\section*{Three-foil splitting of the honeycomb sites in a hexagonal image}

\subsection*{Premises}

\begin{enumerate}
\item Imaging is scalar and coherent. A plane wave of unit amplitude and vacuum wavelength $\lambda$ falls normally on a thin mask. The position $\mathbf x=(x,y)$ is measured at wafer scale. The numerical aperture $\mathrm{NA}$ includes the index of the immersion liquid.
\item The amplitude transmission $t(\mathbf x)$ of the mask is real and periodic on a hexagonal (triangular) lattice of nearest-neighbour distance $p$. It is unchanged by a rotation through $\pi/3$ about a lattice point, which is the origin.
\item A diffraction order $a_{\mathbf K}e^{i\mathbf K\cdot\mathbf x}$ crosses the pupil at the normalised radius $\rho=\lambda|\mathbf K|/(2\pi\,\mathrm{NA})$ and at the azimuth $\theta$ of $\mathbf K$. The lens blocks it if $\rho>1$ and otherwise multiplies it by $e^{2\pi iW/\lambda}$, where $W(\rho,\theta)$ is the wavefront error. The image field $E$ is the sum of the transmitted orders, and the intensity is $I=|E|^2$.
\item The wavefront error is pure three-foil,
\begin{equation}
W(\rho,\theta)=Z_{10}\,\rho^3\cos3\theta .
\label{eq:W}
\end{equation}
The coefficient $Z_{10}$ (Fringe numbering, no normalising factor) is a length, the value of $W$ at $\rho=1$, $\theta=0$. The three-foil is aligned with the array: one first order lies at $\theta=0$, along the $x$ axis.
\item The pupil radius $r$ of the first orders satisfies $1/\sqrt3<r<1$.
\end{enumerate}

\subsection*{The transmitted orders}

Take the primitive vectors $\mathbf b_1=p(\sqrt3/2,\,1/2)$ and $\mathbf b_2=p(0,\,1)$, which span a cell of area $A=\sqrt3\,p^2/2$. Define
\begin{equation}
\mathbf G_m=G\left(\cos\frac{2\pi m}{3},\ \sin\frac{2\pi m}{3}\right),\qquad
G=\frac{4\pi}{\sqrt3\,p},\qquad m=0,1,2 .
\label{eq:G}
\end{equation}
Then $\mathbf G_0\cdot\mathbf b_1=\mathbf G_1\cdot\mathbf b_2=2\pi$ and $\mathbf G_0\cdot\mathbf b_2=\mathbf G_1\cdot\mathbf b_1=0$, so $\mathbf G_0$ and $\mathbf G_1$ generate the reciprocal lattice. The three vectors close into a triangle:
\begin{equation}
\mathbf G_0+\mathbf G_1+\mathbf G_2=0 .
\label{eq:closure}
\end{equation}

The order $\mathbf K=h\mathbf G_0+l\mathbf G_1$, with integers $h$ and $l$, has $|\mathbf K|^2/G^2=h^2-hl+l^2=(h+l)^2-3hl$. This integer is a square modulo 3 and so cannot equal 2. The shortest vectors are therefore $\mathbf K=0$, the six first orders $\pm\mathbf G_m$, and then vectors of length $\sqrt3\,G$. By premise 3 the first orders lie at
\begin{equation}
r=\frac{\lambda G}{2\pi\,\mathrm{NA}}=\frac{2\lambda}{\sqrt3\,p\,\mathrm{NA}} .
\label{eq:r}
\end{equation}
Premise 5 gives $r<1<\sqrt3\,r$: the zero order and the six first orders pass, and all others are blocked.

The amplitudes are the Fourier coefficients
\begin{equation}
a_{\mathbf K}=\frac1A\int_{\text{cell}}t(\mathbf x)\,e^{-i\mathbf K\cdot\mathbf x}\,\mathrm d^2x .
\label{eq:aK}
\end{equation}
A rotation through $\pi/3$ permutes the first orders cyclically and leaves $t$ unchanged, so they share one amplitude $a_1$. Three such rotations give $t(-\mathbf x)=t(\mathbf x)$. The sine part of \eqref{eq:aK} then vanishes, so $a_1$ and the zero-order amplitude $a_0$ are real. We take $a_1\neq0$. The overall sign of $t$ does not affect $I$; choose it so that $a_1>0$.

\subsection*{The aberrated field}

The zero order has $W=0$. The orders $+\mathbf G_m$ lie at $\theta=2\pi m/3$, where $\cos3\theta=1$. The orders $-\mathbf G_m$ lie at $\theta=2\pi m/3+\pi$, where $\cos3\theta=-1$. The two triads thus receive the opposite phases $\pm\varphi$, with
\begin{equation}
\varphi=\frac{2\pi Z_{10}\,r^3}{\lambda}.
\label{eq:phi}
\end{equation}
Write $u_m=\mathbf G_m\cdot\mathbf x$ and add the orders in opposite pairs:
\begin{equation}
E(\mathbf x)=a_0+a_1\sum_{m=0}^{2}\left[e^{i(u_m+\varphi)}+e^{-i(u_m+\varphi)}\right]
=a_0+2a_1\sum_{m=0}^{2}\cos(u_m+\varphi).
\label{eq:E}
\end{equation}
The field is real, so $I=E^2$. By \eqref{eq:closure}, $u_0+u_1+u_2=0$. At $\mathbf x=s_1\mathbf b_1+s_2\mathbf b_2$ we have $u_0=2\pi s_1$ and $u_1=2\pi s_2$. Hence the pair $(u_0,u_1)$, taken modulo $2\pi$, labels the points of a cell one to one.

\subsection*{The splitting}

Each cell holds one lattice site and two equilateral triangles of opposite orientation. Up to lattice translations, the centres of the triangles are
\begin{equation}
\mathbf x_\pm=\pm\tfrac13(\mathbf b_1+\mathbf b_2).
\label{eq:sites}
\end{equation}
These interstitial sites lie at the distance $p/\sqrt3$ from the nearest lattice points. Their translates form the two sublattices of a honeycomb.

At the origin every $u_m$ is zero. At $\mathbf x_\pm$ we have $u_0=u_1=\pm2\pi/3$ and $u_2=\mp4\pi/3$, which equals $\pm2\pi/3$ modulo $2\pi$. At each of the three sites the cosines in \eqref{eq:E} are therefore equal, and
\begin{equation}
E_0\equiv E(0)=a_0+6a_1\cos\varphi ,
\label{eq:E0}
\end{equation}
\begin{equation}
E_\pm\equiv E(\mathbf x_\pm)=a_0+6a_1\cos\left(\varphi\pm\frac{2\pi}{3}\right)
=a_0-3a_1\cos\varphi\mp3\sqrt3\,a_1\sin\varphi .
\label{eq:Epm}
\end{equation}
Subtraction gives $E_--E_+=6\sqrt3\,a_1\sin\varphi$, that is
\begin{equation}
\boxed{\;|E_--E_+|=6\sqrt3\,\left|a_1\sin\frac{2\pi Z_{10}\,r^3}{\lambda}\right|\;}
\label{eq:split}
\end{equation}
The field splitting does not depend on $a_0$. It is of first order in $\varphi$, whereas the lattice-site field changes by $-3a_1\varphi^2+O(\varphi^4)$. Reversing the sign of $Z_{10}$ interchanges $E_+$ and $E_-$.

The intensity splitting follows from $E_-^2-E_+^2=(E_--E_+)(E_-+E_+)$:
\begin{equation}
I_--I_+=12\sqrt3\,a_1\sin\varphi\,\left(a_0-3a_1\cos\varphi\right).
\label{eq:dI}
\end{equation}
It vanishes for $a_0=3a_1\cos\varphi$, where the two fields are equal and opposite.

If the array is turned by $\theta_0$ against the three-foil, then $\cos3\theta=\pm\cos3\theta_0$ at the orders $\pm\mathbf G_m$. In axes that turn with the array, the results hold with $\varphi\cos3\theta_0$ in place of $\varphi$. The splitting vanishes at $\theta_0=\pi/6$.

\subsection*{The honeycomb sites are the minima of the field}

To discuss shifts we need to identify the sites from the image itself. Put $v_m=u_m+\varphi$, so that $v_0+v_1+v_2=3\varphi$. Differentiate \eqref{eq:E} and eliminate $\mathbf G_2$ by \eqref{eq:closure}:
\begin{equation}
\nabla E=-2a_1\left[(\sin v_0-\sin v_2)\,\mathbf G_0+(\sin v_1-\sin v_2)\,\mathbf G_1\right].
\label{eq:grad}
\end{equation}
Since $\mathbf G_0$ and $\mathbf G_1$ are independent, a point is stationary if and only if the three sines are equal.

With $c_m=\cos v_m$ the Hessian matrix is $H=-2a_1\sum_m c_m\mathbf G_m\mathbf G_m^{\mathsf T}$. Any two different $\mathbf G_m$ span a parallelogram of area $\sqrt3\,G^2/2$, so
\begin{equation}
\operatorname{tr}H=-2a_1G^2(c_0+c_1+c_2),\qquad
\det H=3a_1^2G^4(c_0c_1+c_1c_2+c_2c_0).
\label{eq:hess}
\end{equation}
Let $|\varphi|<\pi/6$. Two angles with equal sines are equal or add to $\pi$, modulo $2\pi$. This leaves two cases.

\begin{enumerate}
\item[(a)] All three $v_m$ are equal. The $u_m$ then share a value $u$ with $3u\equiv0$, so $u=0$ or $\pm2\pi/3$. These are the origin and $\mathbf x_\pm$. By \eqref{eq:hess}, both eigenvalues of $H$ equal $-3a_1G^2\cos(u+\varphi)$. In the stated range $\cos\varphi>0$ and $\cos(\varphi\pm2\pi/3)<0$. The origin is a maximum of $E$, and $\mathbf x_\pm$ are minima.
\item[(b)] Two of the $v_m$ equal $v$ and the third equals $\pi-v$. Their sum fixes $v\equiv3\varphi-\pi$. The cosines are $\cos v$, $\cos v$ and $-\cos v$, so $\det H=-3a_1^2G^4\cos^23\varphi<0$. These points are saddles.
\end{enumerate}

Thus for $|\varphi|<\pi/6$ the field has two minima per cell. The three-foil leaves them at $\mathbf x_\pm$ and separates their values by \eqref{eq:split}.

\subsection*{An image shift does not remove the splitting}

A shift by $\mathbf d$ gives the field
\begin{equation}
E(\mathbf x-\mathbf d)=a_0+2a_1\sum_{m=0}^{2}\cos(u_m+\varphi_m),\qquad
\varphi_m=\varphi-\mathbf G_m\cdot\mathbf d .
\label{eq:shift}
\end{equation}
By \eqref{eq:closure}, the sum of the three phases does not depend on $\mathbf d$:
\begin{equation}
\varphi_0+\varphi_1+\varphi_2=3\varphi .
\label{eq:inv}
\end{equation}
To restore the unaberrated field, the shift must restore each Fourier coefficient, so every $\varphi_m$ must vanish modulo $2\pi$. By \eqref{eq:inv} this requires $\varphi=2\pi n/3$ with integer $n$. Conversely, for such $\varphi$ the shift $\mathbf d=n\mathbf x_+$ does restore it. No such value lies in the range
\begin{equation}
0<|\varphi|<\frac{\pi}{6},\qquad\text{that is}\qquad 0<|Z_{10}|<\frac{\lambda}{12\,r^3}.
\label{eq:range}
\end{equation}
In this range a shift carries the two minima to $\mathbf x_\pm+\mathbf d$ and keeps their values $E_\pm$. Their difference \eqref{eq:split} is nonzero and is the same for every $\mathbf d$.

The statement concerns the sites of the image, which move with it. Fields read at the fixed points $\mathbf x_\pm$ differ by
\begin{equation}
E(\mathbf x_--\mathbf d)-E(\mathbf x_+-\mathbf d)=2\sqrt3\,a_1\sum_{m=0}^{2}\sin\varphi_m .
\label{eq:fixed}
\end{equation}
By \eqref{eq:closure} this has no term linear in $\mathbf d$. It is continuous and averages to zero over a cell, so it vanishes at some finite $\mathbf d$. The two points read are then not the pair of minima.

Tilt and coma cannot remove the splitting either. Both have the form $w(\rho)\cos(\theta-\theta_1)$ with $w(0)=0$. All six first orders share the radius $r$, so such a term gives each of them the phase $-\mathbf K\cdot\mathbf d$, with
\begin{equation}
\mathbf d=-\frac{w(r)}{r\,\mathrm{NA}}\,(\cos\theta_1,\ \sin\theta_1).
\label{eq:coma}
\end{equation}
Its whole effect is a shift.

\subsection*{Illustration: a DRAM storage-node array}

Take ArF immersion imaging with $\lambda=193$ nm, $\mathrm{NA}=1.35$ and $Z_{10}=1$ nm. The model mask has one circular opening of unit transmission per storage node, centred on each lattice site, in an attenuating phase-shifting background of amplitude $t_b$. Assume a pitch $p=180$ nm, an opening diameter $D=90$ nm and $t_b=-0.25$. The values below belong to this scalar model.

The openings cover the fraction $f=\frac{\pi}{A}\left(\frac{D}{2}\right)^2$ of the mask. Over one opening, $e^{-i\mathbf G_m\cdot\mathbf x}$ integrates to $2\pi\int_0^{D/2}J_0(Gs)\,s\,\mathrm ds=(\pi D/G)\,J_1(GD/2)$, where $J_0$ and $J_1$ are Bessel functions. The uniform background contributes to $a_0$ and not to $a_1$. Then \eqref{eq:aK} gives
\begin{equation}
a_0=t_b+(1-t_b)f,\qquad a_1=(1-t_b)\,f\,\frac{2J_1(\xi)}{\xi},\qquad \xi=\frac{GD}{2}.
\label{eq:mask}
\end{equation}
Here $f=0.227$, $a_0=0.0334$ and $a_1=0.1818$. Equation \eqref{eq:r} gives $r=0.917$, which meets premise 5. Equation \eqref{eq:phi} gives $\varphi=0.0251$ rad, inside the range \eqref{eq:range}. Equations \eqref{eq:E0} and \eqref{eq:Epm} give:

\begin{center}
\begin{tabular}{lccc}
Site & $E$ without three-foil & $E$ with three-foil & $I$ with three-foil\\
\hline
storage node, $\mathbf x=0$ & $1.1241$ & $1.1238$ & $1.2629$\\
interstitial, $\mathbf x_+$ & $-0.5119$ & $-0.5355$ & $0.2868$\\
interstitial, $\mathbf x_-$ & $-0.5119$ & $-0.4881$ & $0.2382$\\
\end{tabular}
\end{center}

The field splitting \eqref{eq:split} is $0.0474$. Both $E_\pm$ are negative, so these minima of $E$ are local maxima of $I$: side lobes between the nodes. By \eqref{eq:dI} the lobe at $\mathbf x_+$ is the brighter by $0.0486$, which is $18.5\,\%$ of the mean of the two lobe intensities. The intensity at the node falls by $0.061\,\%$.

Assume finally that a point prints when the product of dose and $I$ reaches a fixed threshold. The dose at which the first side lobe prints is then inversely proportional to $I_+$. Relative to the unaberrated image it is multiplied by
\begin{equation}
\eta=\left(\frac{3a_1-a_0}{3a_1\cos\varphi+3\sqrt3\,a_1\sin\varphi-a_0}\right)^2=0.914.
\label{eq:eta}
\end{equation}
In this model $1$ nm of three-foil lowers that dose by $8.6\,\%$, and one honeycomb sublattice prints before the other, whatever shift is applied to the image.

The intensity splitting \eqref{eq:dI} that makes one sublattice print first is seen in $I=E^2$ from \eqref{eq:E}, plotted for the same mask and lens along the $x$ axis between the storage nodes at $x=0$ and $x=\sqrt3\,p=312$ nm. Without three-foil the two side lobes, at translates of $\mathbf x_-$ and $\mathbf x_+$, have the same height 0.262. With $Z_{10}=1$ nm they stay in place but the first falls to 0.238 and the second rises to 0.287, and three times as much three-foil nearly triples the difference.

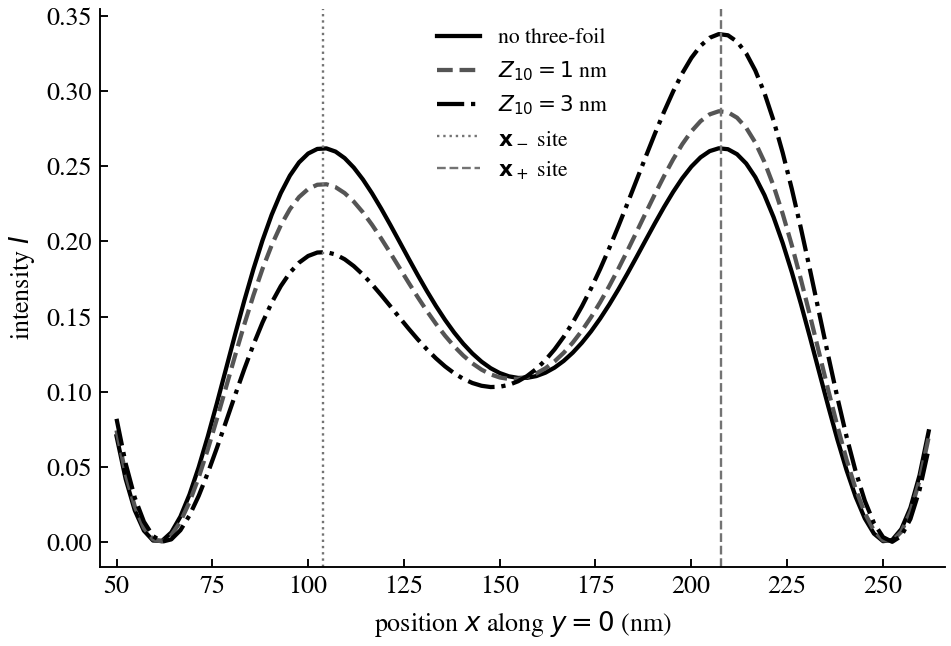

